Planar Hall correction in low-field harmonic measurements

Premises. A Hall bar lies in the xy plane of a right-handed frame and carries the current I = I₀ sin ωt along x. Its magnet is a single domain with unit vector m and a uniaxial easy axis z, and s = +1 or −1 is the sign of m_z. All fields include the factor μ₀ and are measured in tesla. The anisotropy field H_K > 0 includes the demagnetising field. The applied field lies in the plane, with H_x = H cos φ, H_y = H sin φ and |H| < H_K; a sweep takes H through zero at fixed φ.

The current adds a field h(m) sin ωt, where h is proportional to I₀ and smooth in m. The wanted quantities are h_L and h_T, the x and y components of h at m = s ẑ. We work to first order in h, let m follow the balance of torques at each instant, and omit heating and thermoelectric voltages.

Problem 1. Which ratio is r?

Treat the stack as one sheet of width w with the uniform sheet current K = (I/w) x̂. Let its electric field be the in-plane part of

E = R_⊥ K + ΔR (m·K) m + R_A m × K,

with constant coefficients and R_A ≠ 0. Find the Hall resistance R = V/I, where V = wE_y.

Solution. The first term has no y component. The second contributes ΔR m_x m_y I/w and the third R_A m_z I/w. With R_P = ΔR/2 and r = R_P/R_A,

R = R_A (m_z + 2r m_x m_y).   (1)

On the factor 2. If m has the polar angle θ and the azimuth ψ, then (1) reads R = R_A cos θ + R_P sin²θ sin 2ψ. Thus r is the ratio of the signed amplitudes of the planar and anomalous Hall resistances, and ΔR/R_A equals 2r.

On the sign. Swapping the voltage leads reverses R_A and R_P together and leaves r unchanged.

Problem 2. How far does the magnet tilt?

Find m without current. Then find the amplitude δm of its oscillation and the resulting amplitude δR of the Hall resistance.

Solution. The energy per unit magnetic moment is −H_K m_z²/2 − H_x m_x − H_y m_y. Inserting m_z² = 1 − m_x² − m_y² turns it into a paraboloid in m_x and m_y, with one minimum in each hemisphere:

m_x = H_x/H_K,   m_y = H_y/H_K,   m_z = sc,   (2)

where u = H/H_K and c = √(1 − u²).

The field h need not derive from an energy, so we include it through the balance of torques: the total field must be parallel to m. At sin ωt = 1 this means

(H_x + h_x, H_y + h_y, H_K m_z + h_z) = λm.

The z component gives λ = H_K + h_z/m_z, and the other two give m_x = (H_x + h_x)/λ and m_y = (H_y + h_y)/λ. To first order in h,

δm_x = (h_x − m_x h_z/m_z)/H_K,   δm_y = (h_y − m_y h_z/m_z)/H_K,   (3)

with m and h(m) taken at (2). The fixed length of m requires δm_z = −(m_x δm_x + m_y δm_y)/m_z. Differentiating (1) then gives

δR = −(R_A/m_z) [(m_x − 2r m_z m_y) δm_x + (m_y − 2r m_z m_x) δm_y].   (4)

On the size of the planar term. Near the pole m_z ≈ s[1 − (m_x² + m_y²)/2], so both terms of (1) vary at second order in the tilt. Reducing the applied field therefore does not suppress the planar contribution relative to the anomalous one.

Problem 3. What do the two harmonics contain?

Define the signed amplitudes by V = V₀ + V₁ sin ωt + V₂ cos 2ωt. Find V₁, V₂ and the curvature ∂²V₁/∂H² at H = 0.

Solution. The voltage is I₀ sin ωt (R + δR sin ωt), with R taken at (2). Since sin²ωt = (1 − cos 2ωt)/2,

V₁ = I₀R_A (sc + r u² sin 2φ),   V₂ = −I₀ δR/2.   (5)

With c = 1 − u²/2 + O(u⁴) and s² = 1, the curvature at H = 0 is

∂²V₁/∂H² = C (1 − 2rs sin 2φ),   C = −s I₀R_A/H_K².   (6)

For a sweep along the current (φ = 0) or across it (φ = π/2), sin 2φ vanishes. Both sweeps have the curvature C, which contains no planar term.

On the phase. For a drive I₀ cos ωt the identity cos²ωt = (1 + cos 2ωt)/2 makes the coefficient of cos 2ωt equal to +I₀ δR/2. The minus sign in (5) thus belongs to the pairing of a sine drive with a cosine second harmonic.

Problem 4. From the two ratios to the two fields

Let S_L and S_T be the slopes ∂V₂/∂H at H = 0 for the sweeps along and across the current. Define B_L = S_L/C and B_T = S_T/C, which have the dimension of a field. Express h_L and h_T through them.

Solution. The coefficients of δm_x and δm_y in (4) vanish at H = 0. To obtain δR to first order in H, it therefore suffices to take δm at H = 0, where (3) gives δm_x = h_L/H_K and δm_y = h_T/H_K. The component h_z and the dependence of h on the tilt drop out of the slopes for this reason.

Along the current, m_x = u and m_y = 0, so

δR = −(s R_A H/H_K²)(h_L − 2rs h_T) + O(H²).

Across the current, m_x = 0 and m_y = u, which exchanges h_L and h_T. By (5),

S_L = (s I₀R_A/2H_K²)(h_L − 2rs h_T),
S_T = (s I₀R_A/2H_K²)(h_T − 2rs h_L).   (7)

Division by C removes the prefactor with I₀, R_A and H_K:

B_L = −(h_L − 2rs h_T)/2,   B_T = −(h_T − 2rs h_L)/2.   (8)

In B_L + 2rs B_T the terms in h_T cancel and leave −(1 − 4r²)h_L/2. In B_T + 2rs B_L the terms in h_L cancel likewise. For r ≠ ±1/2, under the premises above,

h_L = −2 (B_L + 2rs B_T)/(1 − 4r²),
h_T = −2 (B_T + 2rs B_L)/(1 − 4r²).   (9)

Setting r = 0 gives the uncorrected estimates −2B_L and −2B_T.

On the mixing. For m tilted along x, an oscillation along x modulates m_z and is seen by the anomalous Hall effect. An oscillation along y modulates m_x m_y and is seen by the planar Hall effect. The factor s appears because, at a given in-plane tilt, the first signal reverses with m_z and the second does not.

On normalisation. C is a second derivative, twice the coefficient of H² in V₁. Quoting both V₁ and V₂ as root-mean-square values leaves B_L and B_T unchanged, so (9) still gives the fields at the peak current I₀.

Problem 5. Where does r come from, and why does r = ±1/2 fail?

Obtain r from a third low-field sweep. Explain the zero of the denominator in (9), and propagate errors in the ratios and in r.

Solution. Let C_D be the curvature along the diagonal φ = π/4. Equation (6) gives C_D = C(1 − 2rs), so

2rs = 1 − C_D/C.   (10)

This is the signed combination that (9) needs, and it is independent of the polarity of the leads.

The sum and the difference of equations (8) are

B_L + B_T = −(1 − 2rs)(h_L + h_T)/2,
B_L − B_T = −(1 + 2rs)(h_L − h_T)/2.

At 2rs = 1 the sum h_L + h_T disappears from the data, and at 2rs = −1 the difference does. The cause lies in (1), which to second order in the tilt is

R = sR_A [1 − (m_x² + m_y² − 4rs m_x m_y)/2].

At 2rs = ±1 the round bracket becomes (m_x ∓ m_y)². To this order a displacement along one diagonal then leaves R unchanged, and the two slopes cannot determine both fields.

If B_L and B_T have independent errors of equal standard deviation σ_B, adding their contributions to (9) in quadrature gives for each field

σ_h = 2σ_B √(1 + 4r²)/|1 − 4r²|.   (11)

For an error in r, differentiate (8) at fixed B_L and B_T. This gives dh_L − 2rs dh_T = 2s h_T dr and dh_T − 2rs dh_L = 2s h_L dr, with the solution

∂h_L/∂r = 2s (h_T + 2rs h_L)/(1 − 4r²),
∂h_T/∂r = 2s (h_L + 2rs h_T)/(1 − 4r²).   (12)

Problem 6. What do reversal and a finite sweep change?

Take the current-induced field to be

h = h_DL ŷ × m + h_FL ŷ,   (13)

with constant damping-like and field-like amplitudes h_DL and h_FL; the latter includes any Oersted field along y. Find V₂ without expanding in u. Decide whether the symmetry of B_L and B_T under reversal of m reveals an omitted correction, and find the ratios obtained from a finite field.

Solution. Since ŷ × m = (m_z, 0, −m_x), we have h_L = s h_DL and h_T = h_FL.

Along the current, (3) gives δm_x = s h_DL/(cH_K), where c² + u² = 1 was used. Across the current it gives δm_x = sc h_DL/H_K. In both sweeps δm_y = h_FL/H_K. Equations (4) and (5) then yield

along:   V₂ = (I₀R_A u/2H_K)(h_DL/c² − 2r h_FL),
across:   V₂ = (s I₀R_A u/2H_K)(h_FL/c − 2rc h_DL).   (14)

On reversal. As u → 0 the uncorrected estimates become −2B_L = s(h_DL − 2r h_FL) and −2B_T = h_FL − 2r h_DL. The first is odd in s and the second even, just like h_L and h_T. These symmetries therefore hold whether or not the correction is needed. In particular, a purely damping-like field produces an apparent field-like amplitude −2r h_DL with the symmetry of a real one.

On the sweep range. Replace the slope by V₂(H)/H and the curvature by 2[V₁(H) − V₁(0)]/H², and call their ratio B′. From (5), (14) and u² = (1 − c)(1 + c),

B′_L = −s (1 + c)(h_DL/c² − 2r h_FL)/4,
B′_T = −(1 + c)(h_FL/c − 2rc h_DL)/4.   (15)

These reduce to (8) at c = 1 and depart from it at order u².

Problem 7. A Pd/Co/AlOx Hall bar

Consider a model Pd/Co/AlOx bar with z pointing from the Pd to the oxide. The Co layer is the single domain, the coefficients in (1) describe the whole conducting stack, and h has the form (13). The following readings are made up, so the results belong to this model. For m up and I₀ = 2 mA, at H = 0:

V₁ = 2 mV
C = −8 nV/mT²
C_D = −3.2 nV/mT²
S_L = 6 nV/mT
S_T = −1.6 nV/mT

(a) Find R_A, H_K, r and the two fields, with and without the correction.
(b) Find the uncertainties for assumed independent standard deviations of 0.1 nV/mT in each slope and 0.02 in r, with no error in C.
(c) Predict the readings for m down.
(d) Keep r at its value from (a), and find the bias in the two fields if B_L and B_T are replaced by the finite-difference ratios B′_L and B′_T at H = 25 mT or H = 100 mT.

Solution. (a) With s = +1, equations (5) and (6) give R_A = V₁/I₀ = 1 Ω and H_K = √(−V₁/C) = 500 mT. Equation (10) gives r = 0.300, so 1 − 4r² = 0.640. The ratios are B_L = −0.750 mT and B_T = 0.200 mT.

The uncorrected estimates are −2B_L = 1.50 mT and −2B_T = −0.400 mT. Equation (9) gives instead

h_DL = h_L = 1.97 mT,   h_FL = h_T = 0.781 mT.

The larger of the two is 0.0039 times H_K, which is the small parameter of the expansion in h.

The correction raises the damping-like amplitude and reverses the sign of the field-like one. In −2B_T = h_FL − 2r h_DL, the planar contribution 2r h_DL = 1.18 mT outweighs h_FL. For these ratios, (9) gives a positive h_T throughout the interval from r = −B_T/(2B_L) = 0.133 to r = 1/2, endpoints excluded.

The ratio r used in (9) is varied in the plot of the two inferred fields, with s = +1, B_L = −0.750 mT and B_T = 0.200 mT held fixed. The curves start from the uncorrected estimates at r = 0, and h_FL crosses zero at r = 0.133, well below the value r = 0.300 given by the diagonal sweep. Both steepen as r approaches 1/2, where the denominator 1 − 4r² vanishes, so an error in r matters increasingly.

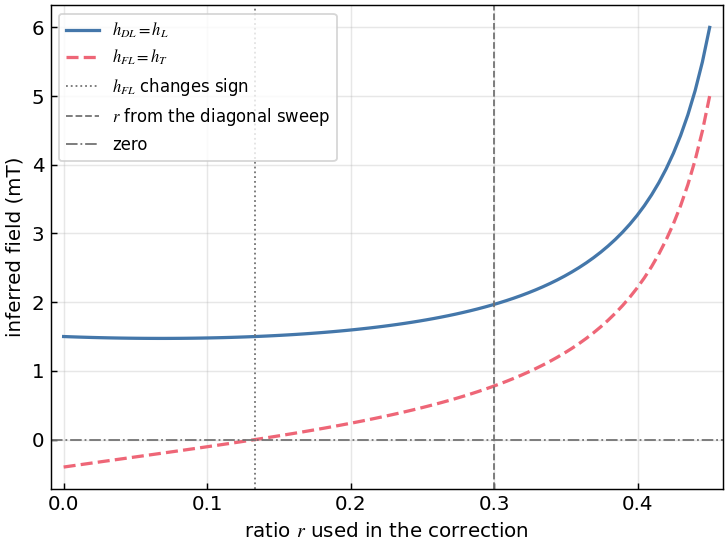

(b) Dividing the slope error by |C| gives σ_B = 0.0125 mT, and (11) gives σ_h = 0.046 mT. By (12), the error in r contributes 0.12 mT to h_DL and 0.15 mT to h_FL, in each case more than the slopes do. Adding in quadrature,

h_DL = (1.97 ± 0.13) mT,   h_FL = (0.78 ± 0.16) mT.

(c) For s = −1, equation (6) gives C = 8 nV/mT² and C_D = 12.8 nV/mT². Equation (7) with h_L = −h_DL gives S_L = 6 nV/mT and S_T = 1.60 nV/mT. Thus B_L reverses and B_T stays the same. Equation (9) with s = −1 returns h_L = −1.97 mT and h_T = 0.781 mT, which correspond to the same h_DL and h_FL.

(d) Insert the fields of (a) into (15), and use B′_L and B′_T in (9), with the r of (a) in both equations. At H = 25 mT, where u = 0.050, h_DL comes out too large by 0.45 % and h_FL by 1.0 %. At H = 100 mT, where u = 0.20, the excesses are 7.3 % and 17 %. For both fields the bias is below the slope uncertainty σ_h in the narrower sweep and above it in the wider one.